# Width and opening angle of an etched grain-boundary groove

A grain boundary that dissolves faster than the grains beside it becomes the tip of a V-shaped groove. Let the tip advance at speed $v_g$ and let the grain surfaces dissolve isotropically at speed $v<v_g$. After etching for a time $t$, the half-angle $\theta$ and the width $W$ of the groove at the receding surface are

$$\sin\theta=\frac{v}{v_g},\qquad W=2vt\sqrt{\frac{v_g-v}{v_g+v}} .$$

The derivation finds the time at which each point of the metal dissolves. This gives the whole profile, including the straightness of the flanks and the sharpness of the shoulders.

## Premises and conventions

1. **Geometry.** The metal initially fills $y\ge 0$, with $y$ counted downward from the original flat surface. One grain boundary lies in the plane $x=0$, perpendicular to that surface. Nothing depends on the third coordinate.
2. **Start.** The whole surface $y=0$ is wetted at $t=0$.
3. **Grains.** Both grains dissolve at the same constant speed $v$, measured along the local surface normal and independent of its direction.
4. **Boundary.** Along the boundary plane, dissolution advances at the constant speed $v_g>v$. The boundary has no thickness of its own.
5. **Solution.** Both speeds are the same at every depth, so the solution in the groove acts like the solution outside it.

The half-angle $\theta$ is measured from the boundary plane to one flank, with $0<\theta<\pi/2$. The full opening angle is $2\theta$. The width $W$ is the distance between the two shoulders, where the flanks meet the flat grain surfaces. These surfaces lie at depth $vt$, not at the original level $y=0$.

## Step 1: turn etching into a travel-time problem

By Huygens' construction, isotropic dissolution for a short time $dt$ removes everything within a distance $v\,dt$ of the current surface. Repeating this step amounts to sending paths into the metal from the original surface. A path travels at speed at most $v$ inside a grain and at most $v_g$ within the boundary plane. A point dissolves when the fastest path reaches it. Call this time $T(x,y)$.

By mirror symmetry it is enough to treat $x\ge0$. There are two kinds of path.

**Paths that never use the boundary.** They must descend a depth $y$ at speed at most $v$. The shortest time is therefore

$$T_{\text{flat}}=\frac{y}{v},$$

attained by the vertical path.

**Paths that use the boundary.** Let such a path leave the boundary for the last time at depth $s$. No path descends faster than $v_g$, so it cannot be there before $s/v_g$. The path straight down the boundary attains this time. The rest of the path lies in one grain and is at least as long as the straight segment to $(x,y)$. Hence the best path with departure depth $s$ takes

$$f(s)=\frac{s}{v_g}+\frac{\sqrt{x^2+(y-s)^2}}{v},\qquad s\ge0 .$$

The dissolution time is the smaller of $T_{\text{flat}}$ and the minimum of $f$.

## Step 2: find the best departure depth

For $x>0$ the derivatives are

$$f'(s)=\frac1{v_g}-\frac{y-s}{v\sqrt{x^2+(y-s)^2}},\qquad
f''(s)=\frac{x^2}{v\,[x^2+(y-s)^2]^{3/2}}>0 .$$

The function is convex, so a stationary point is its minimum. Setting $f'(s)=0$ gives

$$\frac{y-s}{\sqrt{x^2+(y-s)^2}}=\frac{v}{v_g}.$$

The right-hand side lies between 0 and 1. Define the angle $\theta$ by $\sin\theta=v/v_g$; Step 3 shows that it is the groove half-angle. The left-hand side is the sine of the angle by which the last segment points below the horizontal. That angle is therefore $\theta$, and

$$y-s_*=x\tan\theta,\qquad s_*=y-x\tan\theta .$$

**Case A: $y\ge x\tan\theta$.** The departure depth $s_*$ is not negative and is therefore allowed. The last segment has length $x/\cos\theta$, so

$$f(s_*)=\frac{y-x\tan\theta}{v_g}+\frac{x}{v\cos\theta}.$$

Substituting $1/v_g=\sin\theta/v$ in the term with $x$ gives

$$f(s_*)=\frac{y}{v_g}+\frac{x}{v}\,\frac{1-\sin^2\theta}{\cos\theta}
=\frac{y}{v_g}+\frac{x\cos\theta}{v}.$$

**Case B: $y<x\tan\theta$.** The stationary point lies at negative $s$. By convexity $f$ increases for all $s\ge0$, and its smallest allowed value is $f(0)=\sqrt{x^2+y^2}/v$. This exceeds $y/v$, so the direct path through the grain wins.

The formula from case A can still be kept in case B, because there it also exceeds $y/v$. The difference is

$$\frac{y}{v_g}+\frac{x\cos\theta}{v}-\frac yv=\frac{x\cos\theta-y(1-\sin\theta)}{v}.$$

With $y<x\tan\theta$ and $(1-\sin\theta)/\cos\theta=\cos\theta/(1+\sin\theta)$,

$$y(1-\sin\theta)<x\cos\theta\,\frac{\sin\theta}{1+\sin\theta}<x\cos\theta ,$$

so the difference is positive. On the boundary itself, $x=0$, the formula gives the correct time $y/v_g$. Restoring both signs of $x$, one expression holds throughout the metal:

$$T(x,y)=\min\left(\frac yv,\;\frac{y}{v_g}+\frac{|x|\cos\theta}{v}\right).$$

## Step 3: read off the profile and the angle

At time $t$ the dissolved region consists of all points with $T\le t$. A point belongs to it if at least one of the two times is no greater than $t$. Using $v_g/v=1/\sin\theta$, the depth of the surface is

$$Y(x,t)=\max\left(vt,\;v_gt-|x|\cot\theta\right).$$

The first entry is the flat grain surface. The second is a pair of straight flanks that meet at the tip, at depth $v_gt$. Along a flank, a horizontal distance $|x|$ from the boundary corresponds to a height $|x|\cot\theta$ above the tip. The angle between flank and boundary plane is therefore $\theta$, which proves

$$\boxed{\sin\theta=\frac{v}{v_g}}$$

The flank also satisfies premise 3. For $x>0$ the gradient of its arrival time is $(\cos\theta,\sin\theta)/v$, with magnitude $1/v$. The normal speed of a front is the reciprocal of this magnitude, namely $v$.

The same relation follows from the motion of the tip. In a time $dt$ the flank is carried down by $v_g\,dt$. The component of this displacement along the flank normal is $v_g\sin\theta\,dt$, and it must equal $v\,dt$.

## Step 4: find the width

A shoulder lies where the two entries of the maximum are equal:

$$vt=v_gt-\frac W2\cot\theta
\quad\Longrightarrow\quad
W=2(v_g-v)\,t\,\tan\theta .$$

The groove depth below the receding surface is $D=(v_g-v)t$. From $\sin\theta=v/v_g$ and $\cos\theta>0$,

$$\tan\theta=\frac{v}{\sqrt{v_g^2-v^2}}=\frac{v}{\sqrt{(v_g-v)(v_g+v)}} .$$

Substitution and cancellation of one factor $\sqrt{v_g-v}$ give

$$\boxed{W=2vt\sqrt{\frac{v_g-v}{v_g+v}}}$$

## Independent check with etched discs

The width can also be found without the flank equation. At time $\tau$ the tip is at depth $v_g\tau$. By time $t$, isotropic etching from that point has removed a disc of radius $v(t-\tau)$ in the cross-section. At depth $vt$ the half-width $X$ of this disc obeys

$$X^2=v^2(t-\tau)^2-(vt-v_g\tau)^2
=2v(v_g-v)t\,\tau-(v_g^2-v^2)\tau^2 .$$

The disc that reaches farthest sideways is found from $d(X^2)/d\tau=0$:

$$\tau_*=\frac{vt}{v_g+v},\qquad
X_*^2=v^2t^2\,\frac{v_g-v}{v_g+v}.$$

Twice $X_*$ is the width found above. The shoulder position at time $t$ is thus set by material that began to dissolve sideways from the boundary at the earlier time $\tau_*$.

## What the result implies

**Growth.** The angle does not depend on time, while $D$ and $W$ both grow in proportion to $t$. The groove keeps its shape and changes its scale.

**Dependence on the boundary speed.** At fixed $v$ and $t$,

$$\frac{d}{dv_g}\left(\frac{v_g-v}{v_g+v}\right)=\frac{2v}{(v_g+v)^2}>0 .$$

A faster boundary therefore gives a wider groove. The width tends to zero as $v_g\to v$ and to $2vt$ as $v_g\to\infty$. The half-angle decreases at the same time, so the groove becomes wider at its mouth and sharper at its tip.

**Rates from a measured groove.** If $D$, $W$ and $t$ are known, $\tan\theta=W/(2D)$ gives

$$\sin\theta=\frac{W}{\sqrt{W^2+4D^2}},\qquad
v_g=\frac{D}{t(1-\sin\theta)},\qquad
v=v_g\sin\theta .$$

The middle relation is $D=(v_g-v)t$ with $v=v_g\sin\theta$ inserted.

**Extra metal loss.** The groove removes a triangular cross-section below the flat surface,

$$A=\frac{WD}{2}=v(v_g-v)t^2\sqrt{\frac{v_g-v}{v_g+v}} .$$

For parallel boundaries a distance $g$ apart, with $W<g$, the mean recession of the surface is $vt+A/g$. Its second term grows as $t^2$. A mean etch rate obtained from mass loss therefore exceeds $v$ and rises with time, although both local speeds are constant.

## Neighbouring boundaries and finite film thickness

Consider parallel boundaries with spacing $g$. No path descends faster than $v_g$, so each boundary point at depth $s$ is still reached first at $s/v_g$. Inside one grain, the dissolution time is the smallest of the flat-surface time and the flank times from its two boundaries. The single-groove result therefore holds until neighbouring shoulders meet at $W=g$, which happens at

$$t_m=\frac{g}{2v}\sqrt{\frac{v_g+v}{v_g-v}} .$$

After $t_m$ no flat surface remains. The profile then consists of flanks alone, and all of it moves downward at $v_g$.

In a film of thickness $h$, the tip reaches the underside at $t_b=h/v_g$. If $t_b<t_m$, the grains still have the thickness $h(1-v/v_g)$ beneath their flat surfaces at that moment. With $q=v/v_g$, the groove width at breakthrough is

$$W_b=2h\,q\sqrt{\frac{1-q}{1+q}} .$$

To find its maximum, differentiate the logarithm:

$$\frac{d\ln W_b}{dq}=\frac1q-\frac{1}{1-q^2}=\frac{1-q-q^2}{q(1-q^2)} .$$

This is positive below $q_*=(\sqrt5-1)/2$ and negative above it. At $q_*$ the relations $1-q_*=q_*^2$ and $1+q_*=1/q_*$ hold, so the largest width is $2h\,q_*^{5/2}$. Numerically, $q_*=$ 0.618 and the largest width is 0.601 times the film thickness.

## Numerical illustration: a model Ru film

Take a model film of polycrystalline Ru in an oxidizing alkaline solution. Its thickness is 30 nm, and its parallel vertical grain boundaries are 40 nm apart. The grain speed $v=$ 0.02 nm/s and the boundary speed $v_g=$ 0.05 nm/s are assumed parameters. The results below therefore belong to the model and are not measured properties of Ru. The etching time is 300 s.

The angle follows from

$$\sin\theta=\frac{v}{v_g},$$

which gives $\sin\theta=$ 0.400 and $\theta=$ 23.6 degrees. The lengths are:

| Quantity | Formula | Value |
|---|---|---|
| Recession of the flat surface | $vt$ | 6 nm |
| Depth of the tip below the original surface | $v_gt$ | 15 nm |
| Groove depth below the receding surface | $D=(v_g-v)t$ | 9 nm |
| Groove width at the receding surface | $W=2vt\sqrt{(v_g-v)/(v_g+v)}$ | 7.86 nm |
| Mean recession including the grooves | $vt+WD/(2g)$ | 6.88 nm |

The tip is still inside the film and $W$ is smaller than the boundary spacing, so the conditions for separate grooves are met. With continued etching the tip reaches the underside at $t_b=$ 600 s, before neighbouring grooves would merge at $t_m=$ 1530 s. At breakthrough the groove is 15.7 nm wide, and the grains are still 18 nm thick beneath their flat surfaces.

Step 3 gives the surface profile $Y(x,t)$, plotted here as a height relative to the original surface for $v=$ 0.02 nm/s and $v_g=$ 0.05 nm/s. By mirror symmetry only one side of the groove is shown, from the boundary at $x=0$ to the middle of the grain at $x=g/2$. The flank stays straight and keeps its slope while the groove deepens and widens, and at 600 s the tip touches the underside while a flat grain surface still remains.

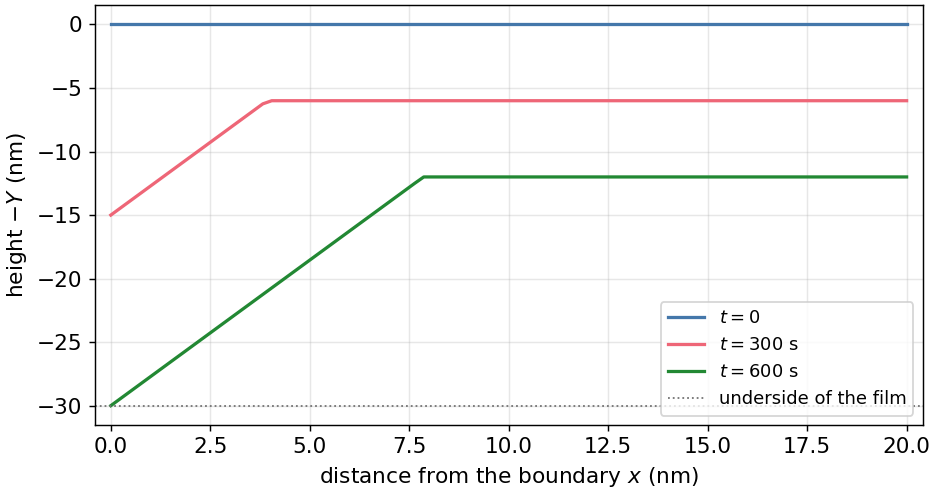

